# Margin comments on the linear magnetoelectric tensor

**Beside "the free energy contains $-\alpha_{ij}E_iH_j$"**

Conventions first. SI units are used, repeated indices are summed, and $\mathbf E$ and $\mathbf H$ are the macroscopic fields inside the crystal. The free-energy density $g$, without the field energy of the vacuum, obeys $dg=-\mathbf P\cdot d\mathbf E-\mu_0\mathbf M\cdot d\mathbf H$ at fixed temperature. To second order in the fields,

$$g=g_0-P^s_iE_i-\mu_0M^s_iH_i-\tfrac12\varepsilon_0\chi^e_{ij}E_iE_j-\tfrac12\mu_0\chi^m_{ij}H_iH_j-\alpha_{ij}E_iH_j .$$

Differentiation gives the magnetoelectric parts

$$P_i=\alpha_{ij}H_j,\qquad \mu_0M_j=\alpha_{ij}E_i .$$

The first index belongs to the electric side and the second to the magnetic side. One tensor serves both effects because both coefficients are the same mixed derivative, $-\partial^2g/\partial E_i\partial H_j$. This does not make the tensor symmetric: $\alpha_{zy}$ and $\alpha_{yz}$ describe different pairs of fields. The model below has one of them nonzero and the other zero.

**Beside "consider a magnetoelectric crystal"**

One angle is enough. Take a model polar ferrimagnet with one cell of volume $\Omega$, at zero temperature and with classical moments. Its premises are these:

- Two sublattice moments $m_A>m_B$ have fixed lengths, stay antiparallel and lie in the $yz$ plane. The unit vector $\mathbf L$ (the Néel vector) points along moment A, so the cell moment is $m\mathbf L$ with $m=m_A-m_B$.
- The easy axis is $z$, with anisotropy energy $\kappa L_y^2$ and $\kappa>0$.
- The polar axis is $y$, with sense $\eta=\pm1$. The cell dipole is $\mathbf d=\eta\,(d_0\hat{\mathbf y}+p\,L_yL_z\hat{\mathbf z})$, with $d_0,p>0$.

The factor $\eta$ in front of $p$ is required by symmetry. The product $L_yL_z$ is unchanged by inversion, whereas a dipole reverses, so the coefficient must reverse with the polar sense.

Write $\mathbf L=(0,\sin\delta,\sigma\cos\delta)$, where $\sigma=\pm1$ labels the two magnetic domains and $\delta=0$ without fields. The cell energy is $U=\kappa\sin^2\delta-\mathbf d\cdot\mathbf E-\mu_0m\,\mathbf L\cdot\mathbf H$. To first order in the fields the minimum lies at

$$\delta=\frac{\eta\sigma pE_z+\mu_0mH_y}{2\kappa},$$

and the free-energy density there is, to second order,

$$g=-\frac{\eta d_0E_y+\sigma\mu_0mH_z}{\Omega}-\frac{(\eta\sigma pE_z+\mu_0mH_y)^2}{4\kappa\Omega}.$$

The cross term of the square gives the whole tensor:

$$\alpha_{zy}=\eta\sigma\,\frac{\mu_0\,m\,p}{2\kappa\Omega},\qquad\text{all other }\alpha_{ij}=0 .$$

**Beside "the two effects have the same coefficient"**

The equality concerns slopes at zero field, as the closed solutions show. With $E_z$ alone, $dU/d\delta=0$ gives $\tan2\delta=\eta\sigma pE_z/\kappa$. With $H_y$ alone and $|h|<1$, it gives $\sin\delta=h$, where $h=\mu_0mH_y/(2\kappa)$. Hence

$$M_y=\frac m\Omega\sin\!\left[\tfrac12\arctan\frac{\eta\sigma pE_z}{\kappa}\right],\qquad P_z=\eta\sigma\frac p\Omega\,h\sqrt{1-h^2}.$$

These are different functions, yet $\mu_0\,\partial M_y/\partial E_z$ and $\partial P_z/\partial H_y$ at zero field both equal $\alpha_{zy}$.

How do the two effects part once the fields are no longer small? For $\eta=\sigma=+1$, the figure shows $P_z\Omega/p$ against $h$ with $E_z=0$, and $M_y\Omega/m$ against $pE_z/(2\kappa)$ with $H_y=0$, beside the linear law that both share in these scaled variables. The curves leave the origin with the same slope, but the polarization passes through a maximum and returns to zero at $h=1$, while the magnetization keeps rising over the plotted range.

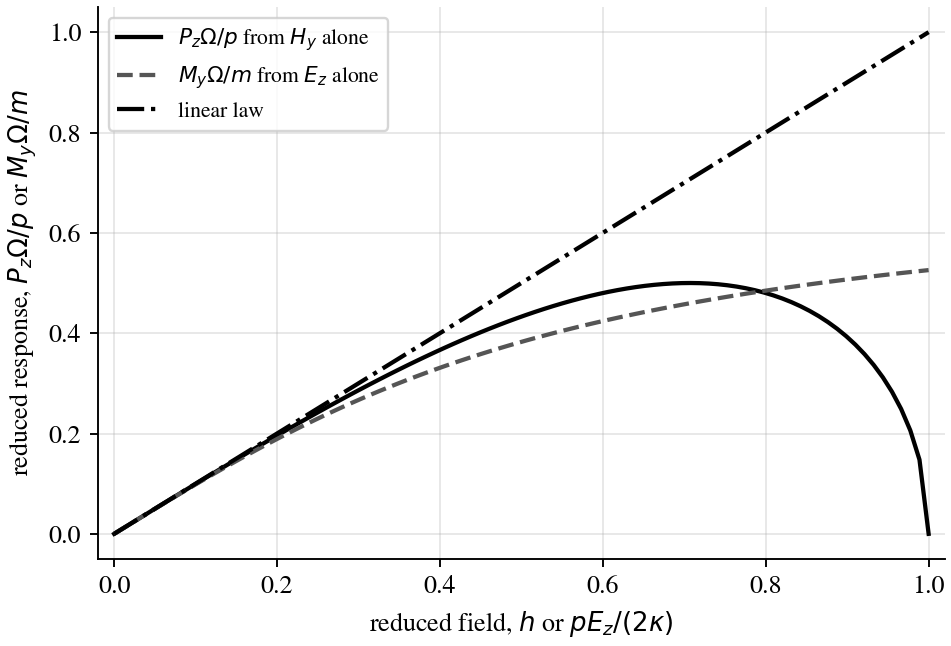

For numbers, take the assumed parameters $m_A=$ 5 $\mu_B$, $m_B=$ 4 $\mu_B$, $\kappa=$ 0.1 meV, $p=$ 2 × 10⁻³² C m and $\Omega=$ 0.1 nm³. For $\eta=\sigma=+1$ the model then has $\alpha_{zy}=$ 7.27 × 10⁻¹¹ s/m. The fields are $E_z=$ 10⁷ V/m and $H_y=$ 80000 A/m.

| Response of the model | Closed solution | Linear law |
|---|---|---|
| $P_z$ from $H_y$ alone, C/m² | 5.8167 × 10⁻⁶ | 5.8191 × 10⁻⁶ |
| $M_y$ from $E_z$ alone, A/m | 578.80 | 578.84 |

**Beside "$\alpha$ is odd under inversion and under time reversal"**

Each operation changes the state of the crystal, and the tensor changes with the state. Inversion reverses $\eta$ and leaves the axial vector $\mathbf L$ alone. Time reversal reverses $\sigma$ and leaves the dipole alone. The four states of the model are:

| $\eta$ | $\sigma$ | Spontaneous $P_y$ | Spontaneous $M_z$ | $\alpha_{zy}$, s/m |
|---|---|---|---|---|
| $+1$ | $+1$ | positive | positive | 7.27 × 10⁻¹¹ |
| $-1$ | $+1$ | negative | positive | −7.27 × 10⁻¹¹ |
| $+1$ | $-1$ | positive | negative | −7.27 × 10⁻¹¹ |
| $-1$ | $-1$ | negative | negative | 7.27 × 10⁻¹¹ |

The last row follows from the first by both operations together, and $\alpha_{zy}$ returns to its value. A crystal that has inversion alone, or time reversal alone, as a symmetry must have $\alpha=0$. A crystal may have their product as a symmetry and keep a nonzero $\alpha$.

**Beside "the point group fixes the form"**

Let $R$ be the orthogonal matrix of a symmetry operation, and let $\tau=-1$ if the operation includes time reversal, marked by a prime, and $\tau=+1$ otherwise. Since $\mathbf E$ is polar and even in time while $\mathbf H$ is axial and odd in time, every symmetry of the crystal requires

$$\alpha=\tau\,\det(R)\,R\,\alpha\,R^{T}.$$

Spontaneous $P_y$ and $M_z$ are together compatible with the group $m'2'm$, its symbols referring to $x$, $y$ and $z$.

- The mirror $m'_x$ has $\tau\det R=+1$ and removes entries with exactly one index $x$.
- The mirror $m_z$ has $\tau\det R=-1$ and keeps entries with exactly one index $z$.
- The axis $2'_y$ is the product of these two and adds no condition.

What survives is

$$\alpha=\begin{pmatrix}0&0&0\\0&0&\alpha_{yz}\\0&\alpha_{zy}&0\end{pmatrix}.$$

The model agrees with this form and fills one of the two places. Its $\alpha_{yz}$ vanishes because the moment lengths and $d_y$ are fixed, so $H_z$ cannot change $P_y$ to first order. Symmetry says which entries may appear; the mechanism sets their values.

The same rule gives the form for $\bar3'm'$, with the threefold axis along $z$ and a mirror $m'$ normal to $x$. The primed inversion has $\tau\det R=+1$ and $R=-1$, so it imposes nothing. The threefold axis leaves $\alpha_{xx}=\alpha_{yy}$, $\alpha_{xy}=-\alpha_{yx}$ and $\alpha_{zz}$. The mirror $m'_x$ removes $\alpha_{xy}$. Therefore

$$\alpha=\mathrm{diag}(\alpha_\perp,\alpha_\perp,\alpha_\parallel).$$

**Beside "the two domains differ in energy by $2\alpha EH$"**

Let the domains be related by time reversal, which reverses the Néel vector. Then $\mathbf M^s$ and $\alpha$ change sign, while $\mathbf P^s$, $\chi^e$ and $\chi^m$ do not. With $\mathbf M^s$ and $\alpha$ taken in the domain $\sigma=+1$, to second order in the fields,

$$g_--g_+=2\mu_0M^s_iH_i+2\alpha_{ij}E_iH_j .$$

In $\bar3'm'$ the primed inversion forbids $\mathbf M^s$. Fields along the threefold axis then leave $2\alpha_\parallel EH$ per volume.

A ferrimagnet retains the first term unless $\mathbf H$ is perpendicular to $\mathbf M^s$. In the model, $H_y$ meets this condition, and $E_z$ supplies the partner field for $\alpha_{zy}$. With both fields on and $\eta=+1$, minimising the full energy $U(\delta)$ in each domain gives $g_--g_+=$ 116.33 J/m³. The general expression $2\alpha_{zy}E_zH_y$ gives 116.38 J/m³, a relative difference of 4.8 × 10⁻⁴. The positive sign means that the domain $\sigma=+1$ has the lower energy. Reversing one of the two fields makes $\sigma=-1$ the lower one; reversing both leaves the preference unchanged.